\paragraph{What is being differenced.}
Let $E(u)$ be the energy along one fixed displacement pattern of amplitude $u$, stationary at $u=0$, and let $F=-E'$ be the force conjugate to $u$. The Hessian element sought is $k=E''(0)$. For a mode of mass $\mu$ with $k>0$ the frequency is $\omega=\sqrt{k/\mu}$. For a step $h$, with $E$ four times continuously differentiable on $[-h,h]$, the estimates from forces and from energies are
\begin{equation}\label{eq:def}
K_F=-\frac{F(h)-F(-h)}{2h},\qquad
K_E=\frac{E(h)-2E(0)+E(-h)}{h^2}.
\end{equation}

\paragraph{Where 1/6 and 1/12 come from.}
Direct integration for $K_F$, and integration by parts for $K_E$, show that
\begin{equation}
K_F=\frac{1}{2h}\int_{-h}^{h}E''(u)\,du,\qquad
K_E=\frac{1}{h^2}\int_{-h}^{h}(h-|u|)\,E''(u)\,du .
\end{equation}
Both are averages of the curvature with even, non-negative weights of unit area: a box with second moment $h^2/3$ and a triangle with second moment $h^2/6$. Insert Taylor's formula $E''(u)=k+uE'''(0)+\tfrac12u^2E''''(\xi)$. The linear term averages to zero, so cubic anharmonicity drops out. The mean value theorem then gives the truncation biases
\begin{equation}\label{eq:bias}
K_F-k=\frac{h^2}{6}E''''(\xi_F),\qquad
K_E-k=\frac{h^2}{12}E''''(\xi_E),
\end{equation}
with $\xi_F$ and $\xi_E$ in $[-h,h]$. The factor 2 between the coefficients is the ratio of the second moments.

\paragraph{Where the 4 comes from.}
Suppose each force carries an error of magnitude at most $\epsilon_F$, and each energy one of at most $\epsilon_E$. A constant offset cancels in \eqref{eq:def}. In the worst case the errors follow the signs of the coefficients, whose magnitudes then add: $(1+1)\epsilon_F/2h$ and $(1+2+1)\epsilon_E/h^2$. If $|E''''|\le M$ over the range of steps considered, the total errors in $k$ are bounded by
\begin{equation}\label{eq:bound}
B_F(h)=\frac{Mh^2}{6}+\frac{\epsilon_F}{h},\qquad
B_E(h)=\frac{Mh^2}{12}+\frac{4\epsilon_E}{h^2}.
\end{equation}

\paragraph{What the best step minimises.}
It minimises these bounds. Setting $dB/dh=0$ gives
\begin{equation}\label{eq:optF}
h_F=\Bigl(\frac{3\epsilon_F}{M}\Bigr)^{1/3},\qquad
B_F(h_F)=\frac{3\epsilon_F}{2h_F}=\frac12\bigl(9M\epsilon_F^2\bigr)^{1/3},
\end{equation}
\begin{equation}\label{eq:optE}
h_E=\Bigl(\frac{48\epsilon_E}{M}\Bigr)^{1/4},\qquad
B_E(h_E)=2\Bigl(\frac{M\epsilon_E}{3}\Bigr)^{1/2}.
\end{equation}
At $h_F$ the bias term is half the noise term, and at $h_E$ the two are equal. Neither step contains $k$. Softening a mode at fixed $M$ therefore leaves the best step unchanged and raises the relative error bound as $1/k$.

\paragraph{The smallest model with no remainder.}
Take one mode with
\begin{equation}\label{eq:model}
E(u)=\tfrac12ku^2+\tfrac14bu^4,\qquad b>0 .
\end{equation}
Substitution in \eqref{eq:def} gives, for any step,
\begin{equation}\label{eq:closed}
K_F=k+bh^2,\qquad K_E=k+\tfrac12bh^2 .
\end{equation}
This is \eqref{eq:bias} with the constant $E''''=M=6b$, so the unknown points $\xi_F$ and $\xi_E$ play no part. The bounds \eqref{eq:bound} are attained: take force errors $\mp\epsilon_F$ at $u=\pm h$, or energy errors $+\epsilon_E$ at $\pm h$ and $-\epsilon_E$ at $0$. None of their coefficients can thus be lowered under the stated premises. The best steps and the worst errors there are
\begin{equation}
h_F=\Bigl(\frac{\epsilon_F}{2b}\Bigr)^{1/3},\quad B_F(h_F)=3bh_F^2,\qquad
h_E=\Bigl(\frac{8\epsilon_E}{b}\Bigr)^{1/4},\quad B_E(h_E)=bh_E^2 .
\end{equation}

\paragraph{Giving the model the scale of cubic SrTiO$_3$.}
Let $u$ be the displacement of Ti against a rigid O$_3$ frame along a cube axis, the same in every cell, with Sr and the centre of mass at rest. Let $E$ be the energy per cell at zero macroscopic field; inversion symmetry makes it even in $u$. Masses of 47.87 amu for Ti and 16.00 amu for O give the reduced mass $\mu=24.0$ amu.

Assign to the mode a dipole $Zeu$ per cell of volume $\Omega$, and assume that it carries the whole lattice polarisability. A weak static field $\mathcal E$ displaces it by $u=Ze\mathcal E/k$ and adds the polarisation $Zeu/\Omega$. In SI units the static and high-frequency dielectric constants then satisfy
\begin{equation}
\kappa_0-\kappa_\infty=\frac{(Ze)^2}{\varepsilon_0\Omega k}.
\end{equation}
The compiled values are the lattice constant 3.905~\AA{} (Zhang 2017) and $\kappa_0=310$ (Hong 2013), both at room temperature, and $\kappa_\infty=5.2$ (Pishtshev 2010). We use the resulting $k$ as the curvature of the fixed potential \eqref{eq:model}, with the assumed parameters $Z=8$ and $b=50$ eV/\AA$^4$. The numbers that follow belong to this model:
$k=0.638$ eV/\AA$^2$ and $\hbar\omega=10.5$ meV. The harmonic and quartic forces are equal at $\ell=\sqrt{k/b}=0.113$~\AA.

\paragraph{From curvature to frequency.}
The frequencies $\omega_F=\sqrt{K_F/\mu}$ and $\omega_E=\sqrt{K_E/\mu}$ follow from \eqref{eq:closed} as
\begin{equation}\label{eq:freq}
\frac{\omega_F}{\omega}=\sqrt{1+\frac{h^2}{\ell^2}},\qquad
\frac{\omega_E}{\omega}=\sqrt{1+\frac{h^2}{2\ell^2}} .
\end{equation}
For a general potential the square root halves the relative bias at leading order in $h$:
\begin{equation}\label{eq:lead}
\frac{\omega_F-\omega}{\omega}\simeq\frac{h^2E''''(0)}{12k},\qquad
\frac{\omega_E-\omega}{\omega}\simeq\frac{h^2E''''(0)}{24k}.
\end{equation}
In the model these are $h^2/2\ell^2$ and $h^2/4\ell^2$. They overestimate the biases of \eqref{eq:freq}, because $\sqrt{1+x}<1+x/2$ for $x>0$.

\paragraph{Bias and noise in numbers.}
Assume error levels $\epsilon_F=0.1$ meV/\AA{} and $\epsilon_E=0.001$ meV per cell. The table gives the noise-free frequency biases and the worst relative errors of the curvature, all in per cent.

\begin{center}
\begin{tabular}{c|cc|cc|cc}
 & \multicolumn{2}{c|}{bias of $\omega_F$} & \multicolumn{2}{c|}{bias of $\omega_E$} & \multicolumn{2}{c}{curvature}\\
$h$ (\AA) & \eqref{eq:freq} & \eqref{eq:lead} & \eqref{eq:freq} & \eqref{eq:lead} & $B_F/k$ & $B_E/k$\\
\hline
0.005 & 0.0979 & 0.0980 & 0.0490 & 0.0490 & 3.33 & 25.2\\
0.01 & 0.391 & 0.392 & 0.196 & 0.196 & 2.35 & 6.66\\
0.02 & 1.56 & 1.57 & 0.781 & 0.784 & 3.92 & 3.13\\
0.05 & 9.36 & 9.80 & 4.78 & 4.90 & 19.9 & 10.0\\
0.1 & 33.6 & 39.2 & 18.0 & 19.6 & 78.5 & 39.2
\end{tabular}
\end{center}

Equations \eqref{eq:optF} and \eqref{eq:optE} give $h_F=0.0100$~\AA{} and $h_E=0.0200$~\AA, with worst curvature errors of 2.35\% and 3.13\%. Forces give the smaller optimised error here, although their curvature bias at equal step is twice as large. Since $B_F(h_F)\propto\epsilon_F^{2/3}$, the order reverses once $\epsilon_F$ exceeds 0.154 meV/\AA{} at the same $\epsilon_E$.

Each worst-case error falls with increasing step while noise dominates, passes through its minimum at $h_F$ or $h_E$, and then climbs towards its $h^2$ bias line. Forces do better at small steps, where their noise term grows only as $1/h$ rather than $1/h^2$, and energies do better at large steps, where their bias is half as large. The plot shows $B_F/k$ and $B_E/k$ from \eqref{eq:bound}, together with their bias terms alone, for $k=0.638$ eV/\AA$^2$, $b=50$ eV/\AA$^4$, $\epsilon_F=0.1$ meV/\AA{} and $\epsilon_E=0.001$ meV.

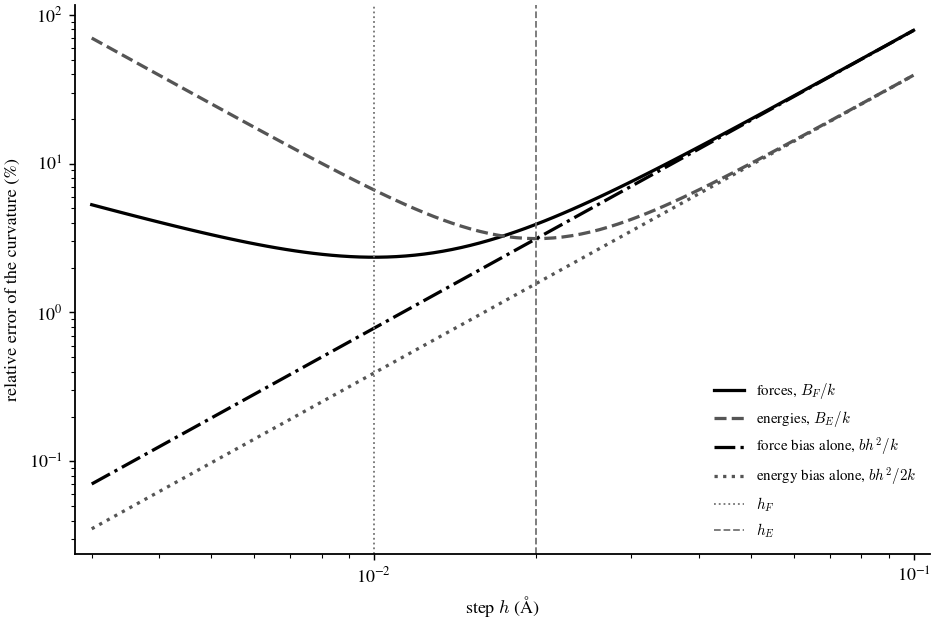

\paragraph{The bias can hide an instability.}
Equation \eqref{eq:closed} holds for either sign of $k$. At $k=0$ the force formula returns the spurious frequency $h\sqrt{b/\mu}$. For $k<0$ the potential is a double well with minima at $\pm u_0$, where $u_0=\sqrt{|k|/b}$. Yet $K_F$ is positive for $h>u_0$, and $K_E$ for $h>\sqrt2\,u_0$. With noise, a negative $k$ is reported as negative for every admissible set of errors if and only if $|k|>B(h)$. At the best steps these thresholds are 0.0150 eV/\AA$^2$ for forces and 0.0200 eV/\AA$^2$ for energies.

\paragraph{Two steps remove the quartic bias.}
Because the bias in \eqref{eq:closed} is proportional to $h^2$,
\begin{equation}
\tfrac13\bigl[4K_F(h)-K_F(2h)\bigr]=k
\end{equation}
in the model. The noise bound of this combination is $\tfrac43\epsilon_F/h+\tfrac13\epsilon_F/2h=3\epsilon_F/2h$, which lies below $B_F(h_F)$ whenever $h>h_F$. At $h=0.05$~\AA{} it is 0.470\% of $k$. A term $gu^6/6$ added to \eqref{eq:model} contributes $gh^4$ to $K_F$ and leaves a bias $-4gh^4$ in the combination.

\paragraph{Where the Morse 7 comes from.}
For a bond with $E=D(1-e^{-au})^2$, the derivatives at the minimum are $k=2Da^2$ and $E''''(0)=(16-2)Da^4$, so $E''''(0)/k=7a^2$. With $y=ah$, equation \eqref{eq:def} gives
\begin{equation}\label{eq:morse}
\frac{K_F}{k}=\frac{\sinh2y-\sinh y}{y},\qquad
\frac{K_E}{k}=\frac{\cosh2y-2\cosh y+1}{y^2}.
\end{equation}
Expanding the square roots reproduces \eqref{eq:lead}:
\begin{equation}
\frac{\omega_F-\omega}{\omega}=\frac{7a^2h^2}{12}+O(y^4),\qquad
\frac{\omega_E-\omega}{\omega}=\frac{7a^2h^2}{24}+O(y^4).
\end{equation}
The depth $D$ cancels because it scales both derivatives alike, whereas $k$ and $b$ are independent in the quartic mode. For an assumed $a=2$~\AA$^{-1}$ and $h=0.05$~\AA, equation \eqref{eq:morse} gives a frequency bias from forces of 0.583\%, against 9.36\% for the soft mode. The leading coefficients differ by the factor $6b/(7a^2k)=16.8$. At that order, the soft mode needs a step 4.10 times smaller than the bond to reach the same relative bias.